\section*{Response of a spin--orbit doublet in the $t_{2g}$ shell}

\subsection*{Question}

A model ion with five $d$ electrons sits in an octahedral field. It stands for Ir$^{4+}$ in Sr$_2$IrO$_4$; its parameters are assumed, and all results belong to the model. Predict the sign and size of the response of its excitation energy and its $g$ factors when
\begin{enumerate}
\item the number of electrons changes,
\item the orbital moment is reduced,
\item a tetragonal field is applied,
\item the spin--orbit constant grows,
\item the cubic splitting is made finite.
\end{enumerate}

\subsection*{Premises}

Angular momenta are in units of $\hbar$, with $\mathbf L=-i\,\mathbf r\times\nabla$. The coordinate axes are the fourfold axes of the octahedron. Apart from a common function of $r$, the normalised orbitals are
\begin{equation}
\begin{aligned}
t_{2g}:&\quad |yz\rangle=\sqrt3\,yz,\quad |zx\rangle=\sqrt3\,zx,\quad |xy\rangle=\sqrt3\,xy,\\
e_g:&\quad |u\rangle=\tfrac12(3z^2-r^2),\quad |v\rangle=\tfrac{\sqrt3}{2}(x^2-y^2).
\end{aligned}
\end{equation}
Let $P$ project on $t_{2g}$ and $Q$ on $e_g$. The one-electron Hamiltonian is
\begin{equation}\label{eq:h}
h=\Delta\,Q+\zeta\,\mathbf L\cdot\mathbf s+\delta\,|xy\rangle\langle xy|+\mu_B\,\mathbf B\cdot\mathbf M,
\qquad \mathbf M=k\mathbf L+2\mathbf s .
\end{equation}
Here $\Delta>0$ is the cubic splitting, $\zeta>0$ the spin--orbit constant, $\delta$ the tetragonal field and $k$ the orbital reduction factor. The spin $g$ factor is set to 2, and the magnetic moment is $-\mu_B\mathbf M$. The field $\mathbf B$ is treated to first order.

In changes 1--4 we take $\Delta\to\infty$. Then $t_{2g}$ fills first, and $h$ reduces to the blocks $PhP$ and $QhQ$. Each configuration used, $t_{2g}^1$, $t_{2g}^5$ or $t_{2g}^6e_g^3$, is a single orbital multiplet with spin $1/2$. By Schur's lemma a spin-independent electron repulsion of cubic symmetry shifts all its states equally, so it is dropped.

The reference case has five electrons, $\delta=0$, $k=1$ and an assumed $\zeta=0.40$ eV. Zeeman splittings are quoted at $B=10$ T.

\subsection*{The T--P isomorphism}

Apply $L_z=-i(x\partial_y-y\partial_x)$ to the orbitals:
\begin{equation}\label{eq:Lz}
\begin{aligned}
L_z|yz\rangle&=-i|zx\rangle, & L_z|zx\rangle&=i|yz\rangle, & L_z|xy\rangle&=-2i|v\rangle,\\
L_z|v\rangle&=2i|xy\rangle, & L_z|u\rangle&=0 .
\end{aligned}
\end{equation}
For $p$ orbitals, with angular momentum $\mathbf l$, the same operator gives $l_z|x\rangle=i|y\rangle$, $l_z|y\rangle=-i|x\rangle$ and $l_z|z\rangle=0$. Identify $(yz,zx,xy)$ with $(x,y,z)$. The projector $P$ removes $|v\rangle$ from \eqref{eq:Lz}, so $PL_zP=-l_z$. Also $QL_zQ=0$, since $L_z$ sends $e_g$ into $t_{2g}$.

The cyclic permutation of $x,y,z$ preserves both subspaces and the identification, and carries $L_z$ into $L_x$ and $L_y$. Hence
\begin{equation}\label{eq:TP}
P\mathbf LP=-\mathbf l\quad(l=1),\qquad Q\mathbf LQ=0 .
\end{equation}
Within $t_{2g}$ the operator equivalents are therefore
\begin{equation}\label{eq:equiv}
\zeta\,\mathbf L\cdot\mathbf s\to-\zeta\,\mathbf l\cdot\mathbf s,\qquad
\mathbf M\to-k\mathbf l+2\mathbf s .
\end{equation}
The eigenstates of $l_z$ are $|0\rangle=|xy\rangle$ and $|{\pm1}\rangle=\mp(|yz\rangle\pm i|zx\rangle)/\sqrt2$.

\subsection*{Reference case}

Put $\mathbf j=\mathbf l+\mathbf s$. Then $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-\tfrac{11}{4}]$, and \eqref{eq:equiv} gives a quartet below a doublet:
\begin{equation}\label{eq:levels}
\varepsilon_{3/2}=-\tfrac12\zeta,\qquad \varepsilon_{1/2}=\zeta,\qquad
E=\varepsilon_{1/2}-\varepsilon_{3/2}=\tfrac32\zeta .
\end{equation}
Four electrons fill the quartet and the fifth occupies the doublet. Lifting an electron from the quartet to the doublet costs $E=600$ meV. The doublet states are
\begin{equation}\label{eq:doublet}
|+\rangle=\cos\theta\,|1,\downarrow\rangle-\sin\theta\,|0,\uparrow\rangle,\qquad
|-\rangle=\sin\theta\,|0,\downarrow\rangle-\cos\theta\,|{-1},\uparrow\rangle,
\end{equation}
with $0<\theta<\pi/2$ and the Clebsch--Gordan value $\sin^2\theta=1/3$.

Define $g$ within a level by $\mathbf M=g\,\mathbf j$. The projection theorem gives $\mathbf l\to\tfrac43\mathbf j$, $\mathbf s\to-\tfrac13\mathbf j$ in the doublet, and $\mathbf l\to\tfrac23\mathbf j$, $\mathbf s\to\tfrac13\mathbf j$ in the quartet. Thus
\begin{equation}\label{eq:g}
g_{1/2}=-\tfrac23(2k+1),\qquad g_{3/2}=\tfrac23(1-k).
\end{equation}
Filled Kramers pairs contribute no moment, because $\mathbf M$ is odd under time reversal. The ion therefore has the $g$ factor of its fifth electron, $g=-2$, and a Zeeman splitting $|g|\mu_BB=1.16$ meV. The negative sign means that the magnetic moment is parallel to $\mathbf j$.

\subsection*{Change 1: the number of electrons}

\emph{Reasoning.} With one electron the ground level is the quartet. There $\mathbf l$ and $\mathbf s$ are coupled parallel, so the true orbital momentum $-\mathbf l$ opposes the spin. The moment must shrink. With nine electrons $t_{2g}$ is closed and one hole sits in $e_g$. By \eqref{eq:TP} it has no orbital moment, so the spin--orbit splitting must vanish and a pure spin remain.

\emph{Calculation.} For $t_{2g}^1$, \eqref{eq:levels} still gives $E=600$ meV, but \eqref{eq:g} gives $g_{3/2}=0$ at $k=1$. The state $|1,\uparrow\rangle$ shows the cancellation directly: $M_z=-1+1=0$. The linear Zeeman splitting drops from $1.16$ meV to zero.

For $t_{2g}^6e_g^3$, $Q\,\mathbf L\cdot\mathbf s\,Q=0$, and the four states stay degenerate at $B=0$. The operator $\mathbf M$ is twice the total spin, so $g=+2$ with respect to that spin. The Zeeman splitting is again $1.16$ meV, although $g$ has the opposite sign and no orbital part.

\subsection*{Change 2: the orbital moment}

Lower $k$ from 1 to an assumed $0.80$, at fixed $\zeta$.

\emph{Reasoning.} In the doublet $\mathbf l$ opposes $\mathbf s$, so the true orbital moment adds to the spin moment. Of $g=-2$, the orbit supplies $-4/3$ and the spin $-2/3$. Hence $|g|$ must fall, by two thirds of the fractional fall of $k$. In the quartet the cancellation is spoiled in favour of the spin, so a positive $g$ must appear. The energy $E$ cannot respond, since $k$ is absent from the zero-field Hamiltonian.

\emph{Calculation.} From \eqref{eq:g},
\begin{equation}
\frac{dg_{1/2}}{dk}=-\frac43,\qquad \frac{dg_{3/2}}{dk}=-\frac23 .
\end{equation}
The fall of $k$ by $20$\,\% gives $g_{1/2}=-1.73$, a fall of $|g|$ by $13.3$\,\%. The Zeeman splitting becomes $1.00$ meV. The one-electron ion acquires $g_{3/2}=+0.133$.

\subsection*{Change 3: a tetragonal field}

Apply an assumed $\delta=\pm0.10$ eV; positive $\delta$ raises $xy$. The operator equivalent of the perturbation is $\delta(1-l_z^2)$. It conserves $j_z$ and splits the quartet into two Kramers pairs. Call the excitation energy $E_a$ for the pair $j_z=\pm1/2$ and $E_b$ for the pair $j_z=\pm3/2$.

\emph{Reasoning, energies.} To first order a level moves by $\delta$ times its $xy$ weight. That weight is $1/3$ in the doublet, $2/3$ in pair $a$ and zero in pair $b$. Therefore
\begin{equation}\label{eq:Elin}
E_a\simeq\tfrac32\zeta-\tfrac13\delta,\qquad E_b\simeq\tfrac32\zeta+\tfrac13\delta .
\end{equation}
For positive $\delta$ the predicted splitting $E_b-E_a$ is $66.7$ meV. It reverses with $\delta$.

\emph{Reasoning, moments.} The doublet is the highest level, so raising $xy$ increases its $xy$ weight $\sin^2\theta$. In $|+\rangle$ the component $|1,\downarrow\rangle$ has $M_z=-2$ and the component $|0,\uparrow\rangle$ has $M_z=+1$. Weight moves to the second, so $|g_z|$ must fall. The transverse spin element grows as $\sin^2\theta$ and the transverse orbital element as $\sin\theta\cos\theta$. Both increase as the weight rises from $1/3$, so $|g_x|$ must rise.

\emph{Calculation.} Pair $b$ stays at $-\zeta/2$. In the basis $|0,\uparrow\rangle$, $|1,\downarrow\rangle$ the block with $j_z=1/2$ is
\begin{equation}
\begin{pmatrix}\delta&-\zeta/\sqrt2\\ -\zeta/\sqrt2&\zeta/2\end{pmatrix},\qquad
\varepsilon_\pm=\frac\delta2+\frac\zeta4\pm\frac R2,\qquad
R=\sqrt{\delta^2-\delta\zeta+\tfrac94\zeta^2}.
\end{equation}
The upper state has the form \eqref{eq:doublet}, with
\begin{equation}
\cos2\theta=\frac{\zeta/2-\delta}{R},\qquad \sin2\theta=\frac{\sqrt2\,\zeta}{R}.
\end{equation}
The excitation energies are
\begin{equation}\label{eq:Eab}
E_a=R,\qquad E_b=\tfrac12\delta+\tfrac34\zeta+\tfrac12R ,
\end{equation}
and their expansion reproduces \eqref{eq:Elin}. Treat $|\pm\rangle$ as the states of a pseudospin $1/2$. With \eqref{eq:equiv} at $k=1$,
\begin{equation}\label{eq:gzx}
\begin{aligned}
g_z&=2\langle+|M_z|+\rangle=2\sin^2\theta-4\cos^2\theta=-1-\frac{3(\zeta/2-\delta)}{R},\\
g_x&=2\langle-|M_x|+\rangle=-2\sin^2\theta-2\sqrt2\sin\theta\cos\theta=-1-\frac{3\zeta/2+\delta}{R},
\end{aligned}
\end{equation}
and $g_y=g_x$ by the fourfold symmetry. To first order,
\begin{equation}\label{eq:glin}
g_z\simeq-2+\frac{16}{9}\frac\delta\zeta,\qquad g_x\simeq-2-\frac89\frac\delta\zeta .
\end{equation}
The axial response is twice the transverse one and opposite in sign, so $g_z+2g_x$ has no linear term.

For $\delta=+0.10$ eV, \eqref{eq:glin} predicts $g_z=-1.56$ and $g_x=-2.22$. The closed forms \eqref{eq:gzx} give $-1.52$ and $-2.22$, and \eqref{eq:Eab} gives $E_b-E_a=62.8$ meV.

For $\delta=-0.10$ eV the predictions are $g_z=-2.44$ and $g_x=-1.78$. The closed forms give $-2.41$ and $-1.78$, with $E_b-E_a=-70.2$ meV. All signs are as reasoned.

At $\delta=\zeta$ the $xy$ weight reaches $2/3$ and the two contributions to $M_z$ cancel. Then $g_z=0$ and $g_x=-8/3$: a field along $z$ no longer splits the doublet in first order.

The ratio $\delta/\zeta$ alone fixes both $g$ factors of the five-electron ion at $k=1$ and $\Delta\to\infty$, and the figure plots the closed forms \eqref{eq:gzx} and the first-order lines \eqref{eq:glin} against it. The curves cross at the cubic value $-2$ with slopes of opposite sign, that of $g_z$ twice as steep as that of $g_x$. The lines stay close to the curves at the values used above, $\delta/\zeta=\pm0.25$, but deviate visibly by $\delta=\zeta$, where the closed form of $g_z$ changes sign.

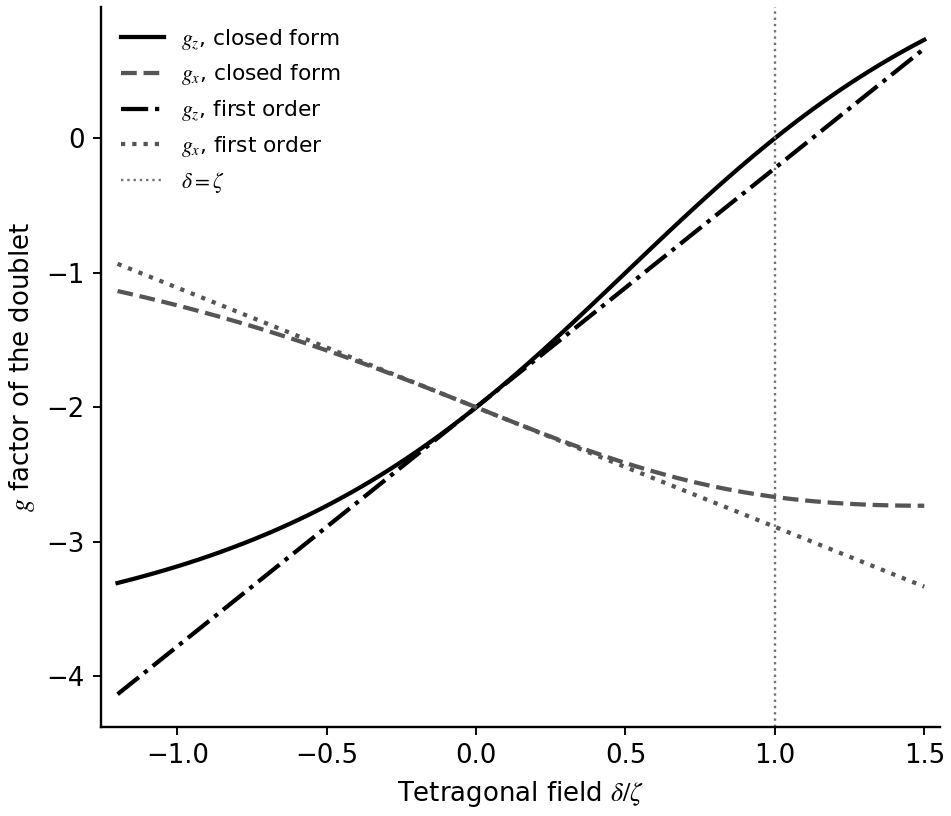

\subsection*{Change 4: the spin--orbit constant}

Raise $\zeta$ by $10$\,\%, first at $\delta=0$ and then at $\delta=+0.10$ eV.

\emph{Reasoning.} At $\delta=0$, $\zeta$ multiplies the whole zero-field Hamiltonian of the $t_{2g}$ shell. Energies scale with it and states do not change. So $E$ rises in proportion and $g$ stays at $-2$. At $\delta\ne0$ the states are fixed by the ratio $\delta/\zeta$. A larger $\zeta$ moves them back towards the cubic doublet. By \eqref{eq:glin} the anisotropy $g_z-g_x$ varies as $1/\zeta$ to first order in $\delta/\zeta$, which predicts a fall of $9.1$\,\%.

\emph{Calculation.} At $\delta=0$, \eqref{eq:levels} gives $E=660$ meV, a rise of $60$ meV. At finite $\delta$, \eqref{eq:gzx} gives
\begin{equation}\label{eq:A}
g_z-g_x=\frac{4\delta}{R}.
\end{equation}
For $\delta=+0.10$ eV this drops from $0.696$ to $0.631$, a fall of $9.4$\,\%.

\subsection*{Change 5: the cubic splitting}

Bring $\Delta$ down from infinity to an assumed $3.0$ eV, at $\delta=0$ and $k=1$. Configurations now mix, so we add the premise that the electrons are independent.

\emph{Reasoning.} Equation \eqref{eq:TP} fixes the diagonal blocks of $\mathbf L$, while \eqref{eq:Lz} shows that $\mathbf L$ also connects $t_{2g}$ with $e_g$. In the full $d$ shell, $X=\mathbf L\cdot\mathbf s$ has the eigenvalues $1$ and $-3/2$, for total angular momentum $5/2$ and $3/2$. In the doublet $\langle X\rangle=1$, the largest eigenvalue. The doublet is therefore an eigenspace of $X$ and cannot mix with $e_g$. The quartet can mix, and the $e_g$ level above pushes it down. So $E$ must rise, by an amount of order $\zeta^2/\Delta$, and $g$ must stay at $-2$.

\emph{Calculation.} The two eigenvalues imply $X^2=\tfrac32-\tfrac12X$. With $Q=1-P$,
\begin{equation}
PXQXP=\tfrac32P-\tfrac12PXP-(PXP)^2 .
\end{equation}
The right side vanishes on the doublet, where $PXP=1$, and equals $3/2$ on the quartet, where $PXP=-1/2$. Hence $QX$ maps the four quartet states on four orthogonal $e_g$ states of norm $\sqrt{3/2}$. Since $QXQ=0$, the zero-field part of \eqref{eq:h} consists of the doublet at $\zeta$ and four identical blocks
\begin{equation}
\begin{pmatrix}-\zeta/2&\sqrt{3/2}\,\zeta\\ \sqrt{3/2}\,\zeta&\Delta\end{pmatrix}.
\end{equation}
Their eigenvalues are $\Delta/2-\zeta/4\pm W/2$, with $W=\sqrt{(\Delta+\zeta/2)^2+6\zeta^2}$. The upper one exceeds $\zeta$ for $\Delta>0$, so the fifth electron stays in the doublet. The excitation energy from the lower quartet is
\begin{equation}\label{eq:ED}
E=\tfrac54\zeta-\tfrac12\Delta+\tfrac12W
=\tfrac32\zeta+\frac{3\zeta^2}{2\Delta}+O\!\left(\frac{\zeta^3}{\Delta^2}\right).
\end{equation}
The second-order term predicts a rise of $80$ meV, and the closed form gives $73$ meV. Reading $\zeta$ from this $E$ as $2E/3$ would overestimate it by $12$\,\%.

By the Hellmann--Feynman theorem, the response to a further change of $\Delta$ is set by the $e_g$ weight $w$ of the lower quartet:
\begin{equation}
\frac{dE}{d\Delta}=-w,\qquad w=\frac12\left(1-\frac{\Delta+\zeta/2}{W}\right).
\end{equation}
Here $w=2.2$\,\%. Raising $\Delta$ by $10$\,\% should thus lower $E$ by $6.6$ meV; \eqref{eq:ED} gives $6.0$ meV.

\subsection*{Summary}

Each row differs from the reference case in one parameter. Paired energies are $E_a$, $E_b$.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $E$ (meV) & $g_z$ & $g_x$\\
\hline
Reference & $600$ & $-2$ & $-2$\\
One electron & $600$ & $0$ & $0$\\
Nine electrons & no splitting & $+2$ & $+2$\\
$k=0.80$ & $600$ & $-1.73$ & $-1.73$\\
$\delta=+0.10$ eV & $574$, $637$ & $-1.52$ & $-2.22$\\
$\delta=-0.10$ eV & $640$, $570$ & $-2.41$ & $-1.78$\\
$\zeta=0.44$ eV & $660$ & $-2$ & $-2$\\
$\Delta=3.0$ eV & $673$ & $-2$ & $-2$\\
\hline
\end{tabular}
\end{center}

For the five-electron ion, $k$ moves $g$ and leaves $E$ fixed. In cubic symmetry $\zeta$ and $\Delta$ move $E$ and leave $g$ fixed. The tetragonal field splits both, and by \eqref{eq:A} the sign of $g_z-g_x$ is the sign of $\delta$.